# Threshold gain and thickness of a pumped slab

For a semiconductor slab in air, both calculated thresholds fall as straight lines of slope −1 on logarithmic axes (Fig. 1). The product of threshold intensity gain $g$ and thickness $d$ is therefore constant along each line. From the lower black point, a horizontal path to the right meets the solid line at twice the thickness: a slab with a perfect back mirror has the same threshold as a bare slab twice as thick.

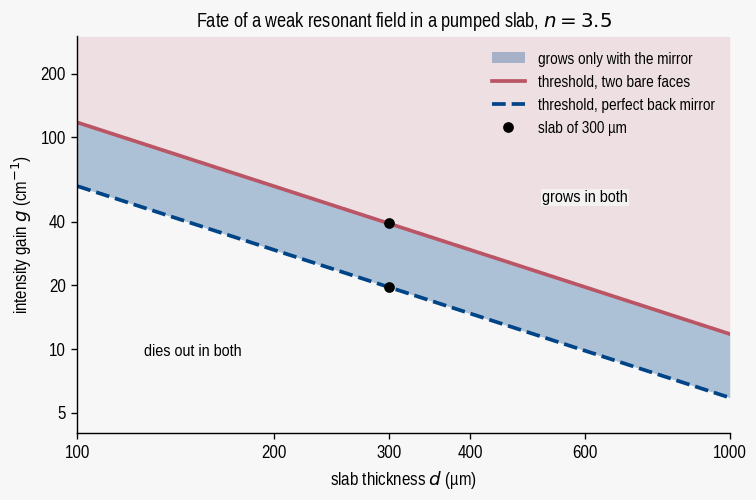

**Figure 1.** Threshold intensity gain against thickness for refractive index $n=3.5$, from a linear plane-wave model at normal incidence. Each configuration is taken at its own resonance. Internal loss and oblique waves are excluded. Black points mark $d=300$ µm.

The doubling follows from the round-trip balance. With face reflectivity $R$, steady oscillation requires $R^2e^{2gd}=1$ for two bare faces, but $Re^{2gd}=1$ with the mirror, since light then escapes through only one face. The law also reaches beyond the plotted range. A mirrored slab of 1500 µm is equivalent to a bare one of 3000 µm, ten times the thickness at the upper black point. Its threshold is thus one tenth of the gain read there, or about 4 cm⁻¹.